\section{The Becquerel formula and the Verdet constant from Cauchy moments}

\subsection{Premises, conventions and result}

A linearly polarised wave of angular frequency $\omega$ and vacuum wavelength $\lambda=2\pi c/\omega$ travels along $+z$ through a gas of number density $N$ in a static uniform magnetic field $B\hat{\mathbf z}$. After a path $\ell$ its plane of polarisation has turned through an angle $\theta$, counted positive from $x$ towards $y$. The Verdet constant $V$ is defined by the term of first order in the field, $\theta=VB\ell$. We use SI units. The electron has mass $m$ and charge $-e$ with $e>0$, and complex amplitudes carry the factor $e^{-i\omega t}$. Four premises are common to both derivations.

\begin{enumerate}
\item The electrons are nonrelativistic and move about a clamped nucleus. The field-free Hamiltonian $H_0$ is spin-free and rotationally invariant.
\item Each atom is in a nondegenerate $^1S$ ground state $|0\rangle$ of energy $E_0$. No operator used below leaves the singlet space, in which the spin Zeeman term vanishes.
\item The light couples through the electric dipole $\mathbf d=-e\sum_a\mathbf r_a$, summed over the electrons. The response is linear and undamped, and $\omega$ lies below the lowest dipole-allowed excitation frequency $\omega_1$.
\item The gas is dilute: the atoms are independent and at rest, each feels the macroscopic electric field, and the polarisation is $N\langle\mathbf d\rangle$.
\end{enumerate}

With the vector potential $\frac12\mathbf B\times\mathbf r$ centred on the nucleus, the atomic Hamiltonian is
\begin{equation}
H=H_0+\omega_L L_z+\frac{e^2B^2}{8m}\sum_a(x_a^2+y_a^2),
\qquad \omega_L=\frac{eB}{2m},
\label{eq:H}
\end{equation}
where $L_z$ is a component of the total orbital angular momentum and $\omega_L$ is the Larmor frequency. The last term is of second order in $B$, does not enter $V$, and is dropped. We take $\omega+|\omega_L|<\omega_1$. The premises and the vector character of $\mathbf d$ give
\begin{equation}
[L_z,H_0]=0,\qquad L_z|0\rangle=0,\qquad
[L_z,d_j]=i\hbar\sum_l\epsilon_{zjl}\,d_l ,
\label{eq:comm}
\end{equation}
with $\epsilon_{xyz}=1$.

Let $|p\rangle$ be the excited eigenstates of $H_0$, with excitation energies $\hbar\omega_p$; sums over $p$ include the continuum. The oscillator strengths and their moments are
\begin{equation}
f_p=\frac{2m\omega_p}{\hbar e^2}\,|\langle p|d_x|0\rangle|^2,
\qquad S(j)=\sum_p f_p\,\omega_p^{\,j}.
\label{eq:f}
\end{equation}
At $B=0$ the polarisability is a scalar, even in $\omega$, whose Cauchy series converges for $|\omega|<\omega_1$:
\begin{equation}
\alpha(\omega)=\frac{e^2}{m}\sum_p\frac{f_p}{\omega_p^2-\omega^2}
=\frac{e^2}{m}\sum_{k=0}^{\infty}S(-2k-2)\,\omega^{2k}.
\label{eq:alpha}
\end{equation}
By the fourth premise the field-free refractive index obeys $n^2=1+N\alpha/\varepsilon_0$.

The result to be derived is the Becquerel formula,
\begin{equation}
V=\frac{e}{2mc}\,\omega\frac{dn}{d\omega}
=\frac{eN}{4mc\,\varepsilon_0\,n}\,\omega\frac{d\alpha}{d\omega}.
\label{eq:becq}
\end{equation}
Its part of first order in the density, written $V_{\mathrm d}$, follows on setting $n=1$ in the last denominator and has the expansion
\begin{equation}
V_{\mathrm d}=C\sum_{k=1}^{\infty}k\,S(-2k-2)\,\omega^{2k},
\qquad C=\frac{e^3N}{2m^2c\,\varepsilon_0}.
\label{eq:series}
\end{equation}

\subsection{Route A: Larmor's theorem in a rotating frame}

This route removes the magnetic field from the time-dependent Schr\"odinger equation by a unitary transformation. Let $R(\varphi)$ be the rotation of vectors through $\varphi$ about $+z$. At the position of an atom the two circularly polarised fields are
\begin{equation}
\boldsymbol{\mathcal E}_\pm(t)
=\mathcal E_0\,(\cos\omega t,\,\pm\sin\omega t,\,0)
=\mathcal E_0\,R(\pm\omega t)\,\hat{\mathbf x},
\end{equation}
with the amplitude $\mathcal E_0$ switched on adiabatically. The state obeys
\begin{equation}
i\hbar\,\partial_t\psi
=\left[H_0+\omega_LL_z-\mathbf d\cdot\boldsymbol{\mathcal E}_\pm(t)\right]\psi .
\end{equation}
Put $\psi=U\chi$ with $U=\exp(-i\varphi L_z/\hbar)$ and $\varphi=\omega_Lt$. The time derivative of $U$ cancels the term $\omega_LL_z$, and $U$ commutes with $H_0$. By Eq.~\eqref{eq:comm}, the derivative of $U^\dagger d_xU$ with respect to $\varphi$ is $-U^\dagger d_yU$, and that of $U^\dagger d_yU$ is $U^\dagger d_xU$. Integration from $\varphi=0$ gives
\begin{equation}
U^\dagger d_xU=d_x\cos\varphi-d_y\sin\varphi,\qquad
U^\dagger d_yU=d_x\sin\varphi+d_y\cos\varphi,
\end{equation}
that is, $U^\dagger\mathbf dU=R(\varphi)\mathbf d$. Moving the rotation from the dipole to the field in the scalar product, we obtain
\begin{equation}
i\hbar\,\partial_t\chi=\left[H_0-\mathbf d\cdot\boldsymbol{\mathcal E}'_\pm(t)\right]\chi,
\qquad
\boldsymbol{\mathcal E}'_\pm=\mathcal E_0\,R\bigl(\pm(\omega\mp\omega_L)t\bigr)\hat{\mathbf x}.
\label{eq:larmor}
\end{equation}
This is Larmor's theorem: in the rotating frame the atom has no magnetic field and is driven at the frequency $\omega\mp\omega_L$.

The initial state is the same in both frames, because $U|0\rangle=|0\rangle$. The dipole induced in the rotating frame is therefore $\alpha(\omega\mp\omega_L)\boldsymbol{\mathcal E}'_\pm$. Rotating it back with $R(\omega_Lt)$ gives the laboratory dipole
\begin{equation}
\langle\psi|\mathbf d|\psi\rangle=\alpha_\pm\,\boldsymbol{\mathcal E}_\pm(t),
\qquad \alpha_\pm=\alpha(\omega\mp\omega_L).
\label{eq:apm}
\end{equation}
The polarisation is parallel to the field at every instant, so the circular waves are normal modes of the gas, with indices
\begin{equation}
n_\pm=\sqrt{1+N\alpha_\pm/\varepsilon_0}=n(\omega\mp\omega_L).
\label{eq:npm}
\end{equation}
Maxwell's equations are solved in the laboratory frame, where both waves have frequency $\omega$. Their wave numbers are thus $q_\pm=\omega n_\pm/c$, with the shift in the index and no shift in the prefactor.

The complex polarisation vectors of the two modes are proportional to $\hat{\mathbf x}\pm i\hat{\mathbf y}$. A wave polarised along $x$ at $z=0$ becomes, at $z=\ell$,
\begin{equation}
\tfrac12(\hat{\mathbf x}+i\hat{\mathbf y})e^{iq_+\ell}
+\tfrac12(\hat{\mathbf x}-i\hat{\mathbf y})e^{iq_-\ell}
=e^{i(q_++q_-)\ell/2}\,(\hat{\mathbf x}\cos\theta+\hat{\mathbf y}\sin\theta),
\end{equation}
where
\begin{equation}
\theta=\frac{(q_--q_+)\ell}{2}
=\frac{\omega\ell}{2c}\left[n(\omega+\omega_L)-n(\omega-\omega_L)\right].
\label{eq:theta}
\end{equation}
To first order in $B$ the bracket is $2\omega_L\,dn/d\omega$. Inserting $\omega_L=eB/2m$ gives the first form of Eq.~\eqref{eq:becq}, and $2n\,dn/d\omega=(N/\varepsilon_0)\,d\alpha/d\omega$ gives the second. A power series may be differentiated term by term inside its circle of convergence, so
\begin{equation}
\omega\frac{d\alpha}{d\omega}
=\frac{e^2}{m}\left[2S(-4)\,\omega^2+4S(-6)\,\omega^4+6S(-8)\,\omega^6+\dots\right].
\end{equation}
The general term in the bracket is $2k\,S(-2k-2)\,\omega^{2k}$, and multiplication by $eN/4mc\varepsilon_0$ yields Eq.~\eqref{eq:series}.

\subsection{Route B: analytic field derivative of the response tensor}

This route stays in the laboratory frame, uses Cartesian components, and differentiates the polarisability tensor with respect to $B$. For a field $\boldsymbol{\mathcal E}e^{-i\omega t}+\mathrm{c.c.}$, first-order perturbation theory gives the state as $e^{-iE_0t/\hbar}$ times $|0\rangle+|u\rangle e^{-i\omega t}+|v\rangle e^{i\omega t}$, where
\begin{equation}
|u\rangle=G(\omega)\,\mathbf d\cdot\boldsymbol{\mathcal E}|0\rangle,\qquad
|v\rangle=G(-\omega)\,\mathbf d\cdot\boldsymbol{\mathcal E}^*|0\rangle,
\end{equation}
and $G(\omega)=(H_0+\omega_LL_z-E_0-\hbar\omega)^{-1}$. The resolvent acts on the dipole-allowed $^1P$ states. There $H_0-E_0\ge\hbar\omega_1$ and $L_z$ has the eigenvalues $0$ and $\pm\hbar$, so the inverse exists in the stated frequency range. The part of $\langle d_i\rangle$ proportional to $e^{-i\omega t}$ is $\langle0|d_i|u\rangle+\langle v|d_i|0\rangle=\sum_j\alpha_{ij}\mathcal E_j$, with
\begin{equation}
\alpha_{ij}=\langle0|d_i\,G(\omega)\,d_j|0\rangle+\langle0|d_j\,G(-\omega)\,d_i|0\rangle .
\label{eq:tensor}
\end{equation}

Since $L_z|0\rangle=0$, neither $|0\rangle$ nor $E_0$ changes with $B$ in first order, and the derivative acts on the resolvent. Writing $G_0$ for its value at $B=0$, the rule for differentiating an inverse gives
\begin{equation}
\left.\frac{\partial G}{\partial B}\right|_{0}
=-\frac{e}{2m}\,G_0L_zG_0=-\frac{e}{2m}\,G_0^2L_z .
\label{eq:dG}
\end{equation}
The second step uses $[L_z,H_0]=0$ and reduces a double sum over excited states to a single one. Next, Eq.~\eqref{eq:comm} gives $L_zd_j|0\rangle=i\hbar\sum_l\epsilon_{zjl}d_l|0\rangle$. The remaining expectation values form a rotationally invariant tensor of rank two, which is a multiple of the unit tensor:
\begin{equation}
\langle0|d_i\,G_0^2(\omega)\,d_l|0\rangle=\delta_{il}M(\omega),\qquad
M(\omega)=\sum_p\frac{|\langle p|d_x|0\rangle|^2}{\hbar^2(\omega_p-\omega)^2}.
\end{equation}
The two terms of Eq.~\eqref{eq:tensor} carry $\epsilon_{zji}$ and $\epsilon_{zij}$ respectively, and hence enter with opposite signs:
\begin{equation}
\left.\frac{\partial\alpha_{ij}}{\partial B}\right|_0=i\,\epsilon_{zij}\,g(\omega),
\qquad g(\omega)=\frac{e\hbar}{2m}\left[M(\omega)-M(-\omega)\right].
\end{equation}
The derivative is imaginary and antisymmetric, and it does not couple transverse to longitudinal components. Using
\begin{equation}
\frac1{(\omega_p-\omega)^2}-\frac1{(\omega_p+\omega)^2}
=\frac{4\omega_p\omega}{(\omega_p^2-\omega^2)^2}
\end{equation}
and the oscillator strengths of Eq.~\eqref{eq:f}, we find
\begin{equation}
g(\omega)=\frac{e^3\omega}{m^2}\sum_p\frac{f_p}{(\omega_p^2-\omega^2)^2}.
\label{eq:g}
\end{equation}

To first order in $B$, the transverse relative permittivity is the matrix
\begin{equation}
\varepsilon=n^2\,\mathbf 1-\frac{iNgB}{\varepsilon_0}\,J,\qquad
J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\end{equation}
The wave equation $\partial_z^2\boldsymbol{\mathcal E}+(\omega/c)^2\varepsilon\,\boldsymbol{\mathcal E}=0$ has the forward solution $\boldsymbol{\mathcal E}(\ell)=\exp(i\omega\ell\sqrt\varepsilon/c)\,\boldsymbol{\mathcal E}(0)$. Squaring confirms that $\sqrt\varepsilon=n\mathbf 1-iNgBJ/(2n\varepsilon_0)$ to the same order. The unit matrix commutes with $J$, so
\begin{equation}
\boldsymbol{\mathcal E}(\ell)=e^{i\omega n\ell/c}
\exp\!\left(\frac{N\omega gB\ell}{2n\varepsilon_0c}\,J\right)\boldsymbol{\mathcal E}(0).
\end{equation}
Because $J^2=-\mathbf 1$, the matrix $\exp(\theta J)=\mathbf 1\cos\theta+J\sin\theta$ turns the polarisation through $\theta$ from $x$ towards $y$. Reading off the angle gives
\begin{equation}
V=\frac{N\omega g}{2n\varepsilon_0c}
=\frac{C}{n}\sum_p\frac{f_p\,\omega^2}{(\omega_p^2-\omega^2)^2}.
\label{eq:sos}
\end{equation}
Every term is nonnegative, so $V>0$ below the first resonance.

For $\omega<\omega_1$ each fraction expands as $\omega^2/(\omega_p^2-\omega^2)^2=\sum_{k\ge1}k\,\omega^{2k}\omega_p^{-2k-2}$. The terms are nonnegative, so the sums over $k$ and $p$ may be interchanged, which gives Eq.~\eqref{eq:series} at $n=1$. Finally, comparison of Eq.~\eqref{eq:g} with the frequency derivative of Eq.~\eqref{eq:alpha} shows that $g=(e/2m)\,d\alpha/d\omega$. This turns Eq.~\eqref{eq:sos} into Eq.~\eqref{eq:becq}.

\subsection{What each route assumes}

Both routes use the four premises and the omission of the $B^2$ term in Eq.~\eqref{eq:H}. The step from $V$ to $V_{\mathrm d}$ is a separate expansion in $N\alpha/\varepsilon_0$.

\paragraph{Route A.}
The magnetic coupling must be a constant times the generator of rotations about the field. Here this holds because the nucleus is clamped and all moving particles have the same ratio of charge to mass. The rotation must leave $H_0$ and the initial state unchanged, and the field-free response must be a scalar. No excited state or transition moment is used: $\alpha(\omega)$ enters as a given differentiable function, and the Cauchy moments enter as its Taylor coefficients.

For the Hamiltonian without the $B^2$ term, Eq.~\eqref{eq:apm} holds at finite $\omega_L$ and so supplies the condition for linearising. Factorising the denominators in Eq.~\eqref{eq:alpha} gives
\begin{equation}
\alpha_--\alpha_+=\frac{e^2}{m}\sum_p
\frac{4\omega\omega_Lf_p}{[(\omega_p-\omega)^2-\omega_L^2]\,[(\omega_p+\omega)^2-\omega_L^2]}.
\label{eq:finite}
\end{equation}
This difference reduces to its linear term when $|\omega_L|\ll\omega_1-\omega$.

\paragraph{Route B.}
The ground state must be nondegenerate and unchanged in first order, and the resolvent must exist at $\pm\omega$. The spectral sums use the completeness of the eigenstates of $H_0$. Rotational symmetry enters through Eq.~\eqref{eq:dG}, the commutator with $\mathbf d$ and the isotropy of the ground-state expectation values. No change of frame is made and the circular modes are not presupposed. The route delivers the derivative at $B=0$, with no statement about finite fields.

The sum over states does not need a common Larmor frequency. Suppose that the Zeeman operator annihilates $|0\rangle$, has no matrix elements between different levels of $H_0$, and equals $\gamma_p\omega_LL_z$ within each excited level, with a real numerical factor $\gamma_p$. It then commutes with $H_0$, so Eq.~\eqref{eq:dG} holds within each level with the extra factor $\gamma_p$, and Eq.~\eqref{eq:sos} follows with $f_p$ replaced by $\gamma_pf_p$. The condition $\gamma_p=1$ is needed where that sum is identified with $d\alpha/d\omega$ and with the moments $S(j)$. Route A needs the common frequency at its first step, since one rotating frame cancels one precession frequency.

\subsection{The long-wavelength law and a model of magnesium vapour}

The static polarisability, proportional to $S(-2)$, drops out of Eq.~\eqref{eq:series}. The leading term is
\begin{equation}
V_0=C\,S(-4)\,\omega^2=\frac{2\pi^2e^3Nc}{m^2\varepsilon_0}\,\frac{S(-4)}{\lambda^2}.
\label{eq:V0}
\end{equation}
By Eq.~\eqref{eq:sos}, $V_{\mathrm d}/V_0$ is the mean of $(1-\omega^2\tau)^{-2}$ over the values $\tau=\omega_p^{-2}$, with nonnegative weights $f_p\omega_p^{-4}/S(-4)$ that sum to one. This function is convex and increasing for $0\le\tau\le\omega_1^{-2}$, and the mean of $\tau$ is $S(-6)/S(-4)$. Jensen's inequality and monotonicity then give
\begin{equation}
\left[1-\frac{S(-6)}{S(-4)}\,\omega^2\right]^{-2}
\le\frac{V_{\mathrm d}}{V_0}\le
\left[1-\frac{\lambda_1^2}{\lambda^2}\right]^{-2},
\label{eq:bounds}
\end{equation}
where $\lambda_1=2\pi c/\omega_1$. Both bounds tend to one at long wavelength, so $V_{\mathrm d}$ scales as $1/\lambda^2$ for $\lambda\gg\lambda_1$. It exceeds $V_0$ by at most a fraction $\delta$ when
\begin{equation}
\lambda\ge\lambda_\delta=\frac{\lambda_1}{\sqrt{1-(1+\delta)^{-1/2}}}.
\end{equation}

As a model of magnesium vapour, take an atom with two $^1P$ levels. The resonance has an assumed wavelength $\lambda_1=285$~nm and an assumed oscillator strength $f_1=1.8$, summed over its sublevels. The rest of the spectrum is represented by one level at an assumed $\lambda_2=150$~nm with an assumed $f_2=0.2$. The assumed density is $N=10^{22}\,\mathrm{m^{-3}}$. All the following values belong to this model.

In atomic units the moments are $S(-2)=72.6$, $S(-4)=2780$ and $S(-6)=1.08 \times 10^{5}$. Table~\ref{tab:verdet} lists the Verdet constant and the bounds. For $\delta=0.1$ the threshold is $\lambda_\delta=1321$~nm. The refractivity is largest at the shortest tabulated wavelength, where $n-1=6.8 \times 10^{-6}$; this bounds the relative difference between $V$ and $V_{\mathrm d}$ throughout the table.

The wavelength runs from 300 to 1500~nm in the figure, which shows $V_{\mathrm d}$ and its leading term $V_0$ on a logarithmic scale for the model vapour at $N=10^{22}\,\mathrm{m^{-3}}$. To the right of the line at $\lambda_\delta$, $V_{\mathrm d}$ exceeds $V_0$ by less than the fraction $\delta=0.1$. Towards the resonance at $\lambda_1=285$~nm it rises much faster than the $1/\lambda^2$ law, reaching 104 times $V_0$ at 300~nm.

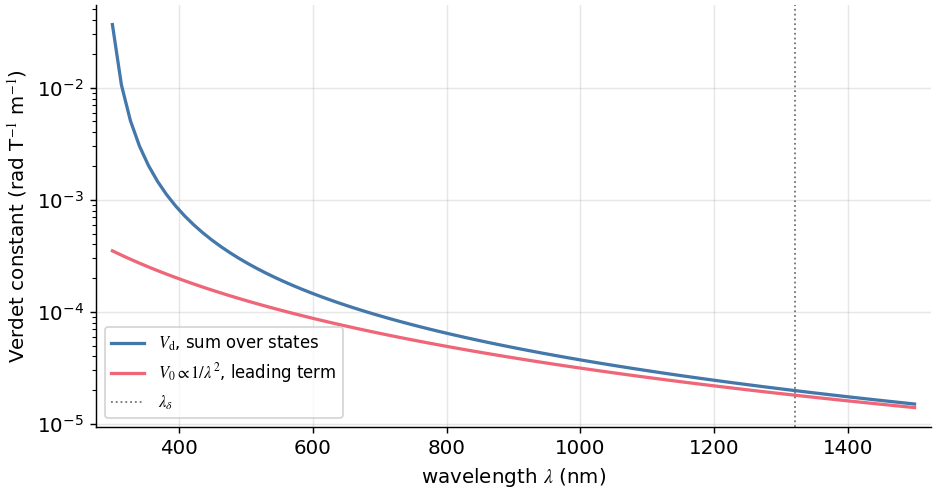

\begin{table}[ht]
\centering
\caption{Verdet constant of the model vapour from Eq.~\eqref{eq:sos} at $n=1$ and its leading term, Eq.~\eqref{eq:V0}, both in $\mathrm{rad\,T^{-1}\,m^{-1}}$. The last three columns are the members of Eq.~\eqref{eq:bounds}.}
\label{tab:verdet}
\begin{tabular}{rccccc}
\hline
$\lambda$ (nm) & $V_{\mathrm d}$ & $V_0$ & lower bound & $V_{\mathrm d}/V_0$ & upper bound\\
\hline
$1500$ & $1.51 \times 10^{-5}$ & $1.40 \times 10^{-5}$ & $1.076$ & $1.076$ & $1.076$\\
$600$ & $1.46 \times 10^{-4}$ & $8.75 \times 10^{-5}$ & $1.662$ & $1.663$ & $1.668$\\
$400$ & $8.08 \times 10^{-4}$ & $1.97 \times 10^{-4}$ & $4.074$ & $4.102$ & $4.125$\\
$300$ & $0.0365$ & $3.50 \times 10^{-4}$ & $94.23$ & $104.3$ & $105.2$\\
\hline
\end{tabular}
\end{table}

For $\lambda=400$~nm, $B=0.1$~T and $\ell=10$~cm, the expansion parameter is $\omega_L/(\omega_1-\omega)=4.6 \times 10^{-6}$. The finite-field expression of route A, Eq.~\eqref{eq:theta}, gives $\theta=8.079 \times 10^{-6}$~rad, and the field derivative of route B, Eq.~\eqref{eq:sos}, gives $VB\ell=8.079 \times 10^{-6}$~rad.